Student: A drag stage pumps because a moving wall pulls gas along. A deeper channel holds more gas, so why should the flow have a maximum at some finite gap?

Lecturer: Because the stage delivers gas against a pressure rise, and that rise drives gas back through the same channel. We will find that the forward part grows as the first power of the gap and the backward part as the third.

Take the geometry first. In a Siegbahn stage a flat disc turns at angular speed Ω opposite a stationary plate that carries a spiral groove. Pick a short segment of the groove, of length L, at radius r. Its width is w, and its gap h is the distance from the groove floor to the disc. Let x run along the groove, y from the floor (y = 0) to the disc (y = h), and z across the groove. If the groove makes an angle β with the local direction of motion of the disc, with 0 < β < π/2, the disc velocity has the components

U = Ωr cos β along x,   V = Ωr sin β along z.   (1)

The axes are oriented so that both are positive. With p the pressure, define G = ∂p/∂x. The stage pumps against a pressure rise when G > 0, and its volume flow Q counts as positive toward +x.

Student: What are you assuming about the gas and the channel?

Lecturer: Four premises.

(a) The gas is an ideal gas and a Newtonian continuum, at uniform temperature T and with constant viscosity μ. It does not slip at the walls, and no body force acts on it.

(b) The flow is steady, laminar and locally incompressible: the density ρ is treated as constant within the segment.

(c) The segment is treated as straight, with uniform h, U and V, and the flow is fully developed, so the velocity does not depend on x.

(d) The channel is wide, h ≪ w, and we use the flow between two unbounded plates over its whole width, so the velocity does not depend on z. The ribs on either side enter through one condition: they seal, and no net flow crosses the groove.

Student: I object to (b). A pump compresses the gas. How can you call it incompressible?

Lecturer: The premise concerns one segment. For atoms of mass m, with k the Boltzmann constant, the ideal gas law gives

ρ = mp/(kT).   (2)

At uniform temperature a pressure difference δp within the segment therefore changes the density by the fraction δp/p. Premise (b) is the limit δp/p ≪ 1. Different segments may have different densities, and Q is the volume flow measured at the local pressure.

Student: Then show me the equation of motion. With a fast wall, I don't see why you may drop the inertia of the gas.

Lecturer: Under these premises it vanishes. Call the velocity components u, v and c along x, y and z. By (c) and (d) they are functions of y alone. The continuity equation for constant density,

∂u/∂x + ∂v/∂y + ∂c/∂z = 0,

reduces to dv/dy = 0. The floor is impermeable, so v = 0 there, and hence v = 0 throughout the gap.

In the steady Navier–Stokes equation, the inertial term is ρ times the operator u ∂/∂x + v ∂/∂y + c ∂/∂z applied to the velocity. The first and third parts give zero because nothing in the velocity depends on x or z. The second gives zero because v = 0. What remains is a balance of pressure and viscous forces:

∂p/∂x = μ d²u/dy²,   ∂p/∂y = 0,   ∂p/∂z = μ d²c/dy².   (3)

The middle equation says that p does not depend on y, so the left side of the first equation does not depend on y either. Its right side depends on neither x nor z. Both sides must then equal one constant, which is G. By the same argument ∂p/∂z is a constant, which I call K.

Student: So the velocity along the groove is a parabola in y.

Lecturer: Yes. Integrating d²u/dy² = G/μ twice gives

u = Gy²/(2μ) + Ay + B.

No slip at the floor, u(0) = 0, gives B = 0. No slip at the disc, u(h) = U, gives A = U/h − Gh/(2μ). Therefore

u(y) = Uy/h − (G/(2μ)) y(h − y).   (4)

The first term is the Couette flow dragged by the disc. The second is the Poiseuille flow, directed toward −x when G > 0.

The volume flow is w times the integral of u across the gap. From 0 to h, the integral of y/h is h/2, and the integral of y(h − y) is h³/2 − h³/3 = h³/6. Hence

Q = wUh/2 − wGh³/(12μ).   (5)

These are the first and third powers of the gap that I promised.

Student: You have lost V. The disc also drags gas sideways, into a rib.

Lecturer: The cross velocity c obeys the same equation and the same kind of boundary conditions as u, with V in place of U and K in place of G. Its integral across the gap is thus Vh/2 − Kh³/(12μ). Premise (d) sets that to zero, which fixes

K = 6μV/h².   (6)

The sideways drag builds a pressure difference across the groove. Neither c nor K appears in the equation for u, so (5) stands.

Student: Now close the outlet. What gradient does the stage hold?

Lecturer: Set Q = 0 in (5) and solve for G. The stall gradient is

Gₛ = 6μU/h².   (7)

With it, (5) becomes Q = (wUh/2)(1 − G/Gₛ). At fixed gap the flow falls linearly, from wUh/2 at zero gradient to zero at stall.

Student: But the gas can't be at rest at stall. The disc is still moving.

Lecturer: The net flow is zero, while the gas keeps moving. Put (7) into (4) and write η = y/h:

u = Uη(3η − 2).

In the third of the gap next to the disc the gas moves forward. In the two thirds next to the floor it moves backward, and the two flows cancel.

Student: Equation (7) says that a narrower gap holds a larger gradient. Why not make the gap as narrow as possible?

Lecturer: Because the dragged flow wUh/2 goes to zero with h, and for G > 0 the net flow is smaller still. We have to state what is held fixed. Impose G > 0, keep μ, U and w fixed, and ask which gap delivers the largest Q. Differentiating (5),

dQ/dh = wU/2 − wGh²/(4μ),   d²Q/dh² = −wGh/(2μ).   (8)

The second derivative is negative for every h > 0, so a zero of the first derivative is the global maximum over positive gaps. That zero lies at h² = 2μU/G, so the optimum gap is

h₀ = √(2μU/G).   (9)

At this gap Gh₀²/μ = 2U, and the backward term in (5) equals wUh₀/6. Subtracting it from wUh₀/2 leaves

Q₀ = wUh₀/3 = (w/3)√(2μU³/G).   (10)

The pressure gradient cancels one third of the dragged flow, and the mean velocity Q₀/(wh₀) is U/3. Putting (9) into (7) gives Gₛ = 3G: the optimum stage runs at one third of its own stall gradient.

Student: I expected one half. With a linear characteristic, the product of pressure rise and flow peaks halfway to stall.

Lecturer: It does, when you hold h fixed and vary G. The product GQ is then proportional to G(1 − G/Gₛ), whose derivative 1 − 2G/Gₛ vanishes at G = Gₛ/2. That chooses a load for a given channel, whereas (9) chooses a channel for a given load. At your operating point h² = 3μU/G, which exceeds h₀². By (8), dQ/dh is negative there, so narrowing the gap at the same G would deliver more gas.

Student: Does anything happen to the flow itself at h₀, or is it just where a derivative vanishes?

Lecturer: It is where backflow begins. From (4), the velocity slope at the floor is U/h − Gh/(2μ). Comparison with (8) shows that

dQ/dh = (wh/2) × (du/dy at y = 0).   (11)

Widening the gap therefore increases the flow as long as the gas next to the floor moves forward. To see the whole profile, write ξ = h/h₀, so that Gh²/(2μU) = ξ². Then (4) becomes

u = Uη(1 − ξ² + ξ²η).   (12)

For ξ < 1 the component u is positive everywhere above the floor. For ξ = 1 the profile is u = Uη², and the component of the shear stress along the groove, μ du/dy, is zero at the floor. For ξ > 1 the layer 0 < η < 1 − 1/ξ² moves backward. The optimum gap is the widest one in which no gas flows backward along the groove.

Student: And how much do I lose if I miss it?

Lecturer: Insert h = ξh₀ into (5). The two terms become wUh₀ξ/2 and wUh₀ξ³/6. Dividing by (10),

Q/Q₀ = (3ξ − ξ³)/2 = 1 − (ξ − 1)²(ξ + 2)/2.   (13)

The loss begins at second order in the error ξ − 1. Because of the factor ξ + 2, a gap that is too wide loses more than one that is too narrow by the same amount. At ξ = √3 the flow is zero, and beyond that the net flow runs backward.

Student: I still distrust the imposed gradient. Suppose the gas load is prescribed, and I want the steepest pressure rise. Do I get another gap?

Lecturer: You get the same condition. Solve (5) for G at fixed Q > 0 and differentiate:

G = 6μU/h² − 12μQ/(wh³),   dG/dh = (12μ/h⁴)(3Q/w − Uh).

The derivative is positive below h = 3Q/(wU) and negative above it, so that gap gives the largest gradient. There Q = wUh/3 and G = 6μU/h² − 4μU/h² = 2μU/h², which are (10) and (9) again.

This form also shows how the optimum changes along the spiral. In steady flow with sealing ribs, the mass flow ṁ = ρQ is the same through every segment. With (1) and (2), the gap for the steepest local rise is

h₀ = 3ṁkT/(mpwΩr cos β).   (14)

It is a local quantity, set by the pressure, width, radius and angle of each segment.

Student: Then put numbers on one segment, and check that they fit your premises.

Lecturer: Take argon, with atomic mass 39.95 amu, at 300 K and a local pressure of 4000 Pa. We model it as an ideal gas with an assumed viscosity of 2 × 10⁻⁵ Pa·s, so the results are those of this model. The disc makes 50 revolutions per second. The segment lies at r = 100 mm, with β = 0.2 rad, w = 5 mm and L = 8 mm. The imposed gradient is G = 20 Pa/mm.

The angular speed is Ω = 314 rad/s, and (1) gives U = 30.8 m/s and V = 6.24 m/s. From (9),

h₀ = 0.248 mm.

In (5) the dragged flow is 19.1 cm³/s and the backward flow is 6.37 cm³/s. Their difference is the value given by (10),

Q₀ = 12.7 cm³/s.

With the density 0.0641 kg/m³ from (2), the mass flow is 8.16 × 10⁻⁷ kg/s. By (7), this channel stalls at 60 Pa/mm, three times the imposed gradient.

Five ratios test parts of the premises; the other parts, including laminar, fully developed flow and uniform temperature, remain assumed. For the continuum in (a), define the mean free path through the viscosity as λ = (μ/p)√(πkT/(2m)); then λ/h₀ = 0.0063. For (b), equation (6) gives K = 12.2 Pa/mm, so the pressure difference between opposite corners of the segment, δp = GL + Kw, makes δp/p = 0.055. For the straight segment in (c), L/r = 0.080. Gas circling with the disc would need a centripetal force per volume ρΩ²r, which (c) omits; its ratio to the imposed gradient is ρΩ²r/G = 0.032. For (d), h₀/w = 0.050. All five ratios are below one tenth.

Student: And if the gap is made 0.05 mm too narrow or too wide?

Lecturer: By (13), the narrow channel delivers 94.3 % of Q₀ and the wide one 93.5 %. If the gap is opened to √3 h₀ = 0.430 mm, the imposed gradient equals the stall gradient, and the segment delivers no net flow.

The plot below shows the two terms of (5) and their difference Q against the gap for this segment, with G = 20 Pa/mm, U = 30.8 m/s, w = 5 mm and μ held fixed. In a narrow gap Q follows the dragged flow, but the backward flow grows as h³ and bends it over into a maximum of 12.7 cm³/s at h₀, where the two terms have equal slopes. At √3 h₀ the two terms are equal, and in any wider gap the net flow runs backward.

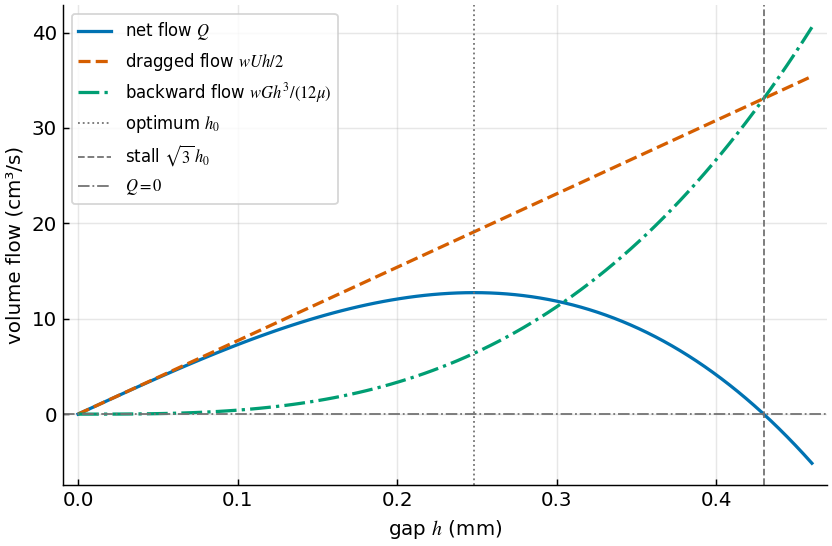

